## Azbel–Kaner surface impedance

### Statement

A metal fills $z>0$. A static field $\mathbf B$ lies along $x$, parallel to the surface, and a wave of time dependence $e^{i\omega t}$ has its electric field $E(z)$ along $x$ as well. Under the premises below the surface impedance is

$$
Z(B)=Z(0)\left[1-e^{-w}\right]^{1/3},\qquad w=\frac{2\pi}{\omega_c}\left(i\omega+\frac1\tau\right),\qquad \omega_c=\frac{eB}{m},
$$

with the principal cube root and

$$
Z(0)=\frac{4}{3\sqrt3}\,\frac{\omega\mu_0}{(\omega\mu_0A_0)^{1/3}}\,e^{i\pi/3},\qquad A_0=\frac{3\pi ne^2}{4mv_F}.
$$

Successive returns to the skin layer are in phase when $\omega=N\omega_c$, $N=1,2,\dots$. These fields are equally spaced in $1/B$, with spacing $e/(m\omega)$.

### Premises and conventions

1. The band is quadratic with mass $m$, the Fermi surface is a sphere with speed $v_F$, and the electron gas of density $n$ is degenerate. The electron charge is $-e$. SI units are used.
2. The linearised Boltzmann equation holds with one relaxation time $\tau$. Write $s=i\omega+1/\tau$.
3. The skin length $\delta$ is much smaller than the orbit radius $v_F/\omega_c$ and than $v_F/|s|$. The leading term in these ratios is kept. The displacement current is left out.
4. The field is continued evenly, $E(-z)=E(z)$, and each visit to the skin layer is evaluated along an unbroken orbit in this continued field.
5. Grazing electrons whose orbit centre lies inside the metal return every cyclotron period without a surface collision. Those whose centre lies outside lose their memory at the surface and contribute the present visit alone.

Premises 4 and 5 define how the surface enters the model. The impedance is $Z=E(0^+)/\int_0^\infty j\,dz$, where $j$ is the current density along $x$.

### Proof

**Step 1: response as a path integral.** Write the deviation of the distribution from equilibrium as $(-\partial f_0/\partial\varepsilon)\,g$. Along an orbit,

$$
\frac{dg}{dt}+\frac g\tau=-e\,v_xE .
$$

The component $v_x$ is constant, because $\mathbf B$ lies along $x$. Integrating over the past and summing the current with the density of states $3n/(mv_F^2)$ gives, for a Fourier component $e^{iqz}$,

$$
\sigma(q)=\frac{3ne^2}{mv_F^2}\left\langle v_x^2\int_0^\infty du\,e^{-su}\,e^{-iq[z(t)-z(t-u)]}\right\rangle ,
$$

where the brackets denote the average over the Fermi sphere. The mirror operation $x\to-x$ leaves $\mathbf B$ unchanged, since $\mathbf B$ is an axial vector. Hence $E_x$ drives no current along $y$ or $z$, and no Hall field enters.

**Step 2: zero magnetic field.** Here $z(t)-z(t-u)=v_zu$. With $v_z=v_F\mu$, the average of $v_x^2$ around the $z$ axis is $v_F^2(1-\mu^2)/2$, so

$$
\left\langle\frac{v_x^2}{s+iqv_z}\right\rangle=\frac{v_F^2}{4}\int_{-1}^{1}\frac{(1-\mu^2)\,s}{s^2+q^2v_F^2\mu^2}\,d\mu\;\longrightarrow\;\frac{\pi v_F}{4|q|}\qquad(|q|v_F\gg|s|).
$$

The part odd in $\mu$ has cancelled, and the remaining peak at $\mu=0$ has area $\pi/(|q|v_F)$. Therefore $\sigma_0(q)=A_0/|q|$.

**Step 3: one visit in a magnetic field.** Let $v_\perp$ be the speed in the $yz$ plane and $r=v_\perp/\omega_c$ the orbit radius. Let $\theta$ be the orbital phase measured from the turning point at depth $z_t$. Near that point

$$
z=z_t\pm\tfrac12 r\theta^2,
$$

with the upper sign for a centre inside the metal and the lower sign for a centre outside. Since $\delta\ll r$, the orbit meets the layer only near this turning point.

Let $\theta$ be the present phase and $\theta'$ an earlier one within the same visit. Put $\theta=\bar\theta+d/2$ and $\theta'=\bar\theta-d/2$. The Jacobian is 1 and $z-z'=\pm r\bar\theta d$. Integration over a fixed window $|\bar\theta|<M$ gives

$$
\int_{-M}^{M}e^{\mp iqr\bar\theta d}\,d\bar\theta=\frac{2\sin(qrMd)}{qrd}.
$$

For $|q|r\to\infty$, Dirichlet's integral gives this function of $d$ the weight $\pi/(|q|r)$ on $d>0$ and the same weight on $d<0$. The smooth factor $e^{-sd/\omega_c}$ is then taken at $d=0$, where it equals 1. The present visit contains only $d>0$, because the field acts before the current is read. A completed earlier visit contains both signs of $d$ and so counts twice as much.

**Step 4: sum over visits.** The $k$-th earlier visit lies $2\pi k/\omega_c$ further back and carries the factor $e^{-kw}$. In a quadratic band the period is the same for every $v_x$, so $w$ is common to all orbits. With $du=d\theta'/\omega_c$ in magnitude and the phase average $d\theta/2\pi$, the two groups contribute

$$
G_{\rm in}=\frac{1}{2\pi\omega_c}\,\frac{\pi}{|q|r}\left[1+2\sum_{k=1}^{\infty}e^{-kw}\right]=\frac{1}{2|q|v_\perp}\coth\frac w2,
\qquad
G_{\rm out}=\frac{1}{2|q|v_\perp}.
$$

The series converges because $\operatorname{Re}w=2\pi/(\omega_c\tau)>0$. Adding the groups,

$$
G_{\rm in}+G_{\rm out}=\frac{1}{|q|v_\perp}\,\frac{1}{1-e^{-w}} .
$$

Now set $v_x=v_F\cos\alpha$ and $v_\perp=v_F\sin\alpha$, with weight $\tfrac12\sin\alpha\,d\alpha$:

$$
\left\langle\frac{v_x^2}{v_\perp}\right\rangle=\frac{v_F}{2}\int_0^\pi\cos^2\alpha\,d\alpha=\frac{\pi v_F}{4}.
$$

This is the factor found in Step 2, so

$$
\sigma_B(q)=\frac{A_B}{|q|},\qquad A_B=\frac{A_0}{1-e^{-w}} .
$$

**Step 5: the field in the metal.** Maxwell's equations give $E''=i\omega\mu_0j$ for $z>0$. The even continuation has a kink at $z=0$, which adds $2E'(0^+)\,\delta(z)$ to the right-hand side, with $\delta(z)$ the Dirac function. In Fourier space

$$
E_q=-\frac{2E'(0^+)}{q^2+i\omega\mu_0A/|q|},
$$

where $A$ is $A_0$ or $A_B$. Integrating $E''=i\omega\mu_0 j$ over the metal, with the field vanishing at depth, gives $\int_0^\infty j\,dz=-E'(0^+)/(i\omega\mu_0)$. Hence

$$
Z=-\frac{i\omega\mu_0E(0)}{E'(0^+)}=\frac{2i\omega\mu_0}{\pi}\int_0^\infty\frac{q\,dq}{q^3+i\omega\mu_0A}.
$$

For positive $c$, scaling $q$ by $c^{1/3}$ gives

$$
\int_0^\infty\frac{q\,dq}{q^3+c}=\frac{2\pi}{3\sqrt3}\,c^{-1/3}.
$$

Both sides are analytic in the plane cut along the negative real axis, so the equality holds there with the principal root. It follows that

$$
Z=\frac{4i\omega\mu_0}{3\sqrt3}\,(i\omega\mu_0A)^{-1/3}.
$$

**Step 6: the branch and the result.** Since $|e^{-w}|<1$, the number $1-e^{-w}$ has a positive real part and an argument between $-\pi/2$ and $\pi/2$. Thus $i/(1-e^{-w})$ has an argument between $0$ and $\pi$ and stays off the cut, and its principal root factorises. Inserting $A_B$ and dividing by the value for $A_0$ gives the stated formula. For $B\to0$ at finite $\tau$, $e^{-w}\to0$ and $Z(B)\to Z(0)$. $\square$

### Resonances

Put $x=\omega/\omega_c=m\omega/(eB)$ and $\beta=2\pi/(\omega\tau)$. Then $e^{-w}=e^{-\beta x}e^{-2\pi ix}$. At $x=N$ all terms of the series are positive, and

$$
\frac{Z(B_N)}{Z(0)}=\left(1-e^{-\beta N}\right)^{1/3},\qquad \frac1{B_N}=\frac{Ne}{m\omega}.
$$

For finite $\tau$ the minimum of $|Z|$ is displaced from this phase condition. From

$$
|1-e^{-w}|^2=1-2e^{-\beta x}\cos2\pi x+e^{-2\beta x}
$$

the slope at $x=N$ is $2\beta e^{-\beta N}(1-e^{-\beta N})>0$. The adjacent minimum therefore lies at $x<N$, on the high-field side of $B_N$. As $\omega\tau\to\infty$ the slope vanishes and the minima fall at $x=N$.

### Numerical illustration

Take a model metal with a free-electron sphere at 70 GHz. Its assumed parameters are a density of 1.5 × 10²² cm$^{-3}$, a mass of 1.2 free-electron masses and a relaxation time of 50 ps. The results belong to this model.

The Fermi speed is $v_F=\hbar(3\pi^2n)^{1/3}/m=$ 7.36 × 10⁵ m/s, and $\omega\tau=$ 22.0. The skin length $\delta=(\omega\mu_0A_0)^{-1/3}$ is 117 nm. The orbit radius $v_F/\omega_c$ at $N=1$ is 1670 nm. Both $\delta\omega_c/v_F$ at $N=1$ and $\delta|s|/v_F$ are below one tenth, in line with premise 3. The zero-field impedance has magnitude 0.0498 Ω and phase $\pi/3$.

| $N$ | $B_N$ (T) | $1/B_N$ (T$^{-1}$) | $Z(B_N)/Z(0)$ |
|---|---|---|---|
| 1 | 3.00 | 0.333 | 0.629 |
| 2 | 1.50 | 0.666 | 0.758 |
| 3 | 1.00 | 1.00 | 0.832 |

The minimum of $|Z|$ next to $N=1$ lies at $x=$ 0.99820, that is at 3.0062 T, compared with $B_1=$ 3.0008 T from the phase condition.

The plot below shows $|Z(B)/Z(0)|$ against $x=\omega/\omega_c$ around $N=1$ at a fixed frequency of 70 GHz, for the relaxation time of 50 ps and for two shorter ones, 20 ps and 10 ps. As $\tau$ decreases, the dip becomes shallower and broader, and its minimum moves further to the left of the phase condition, towards higher field.

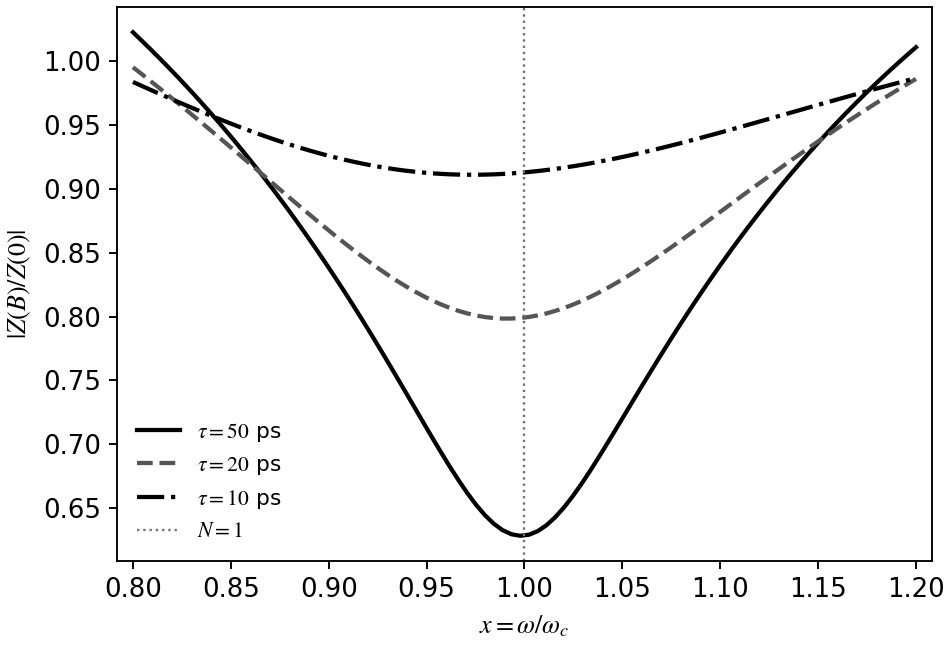

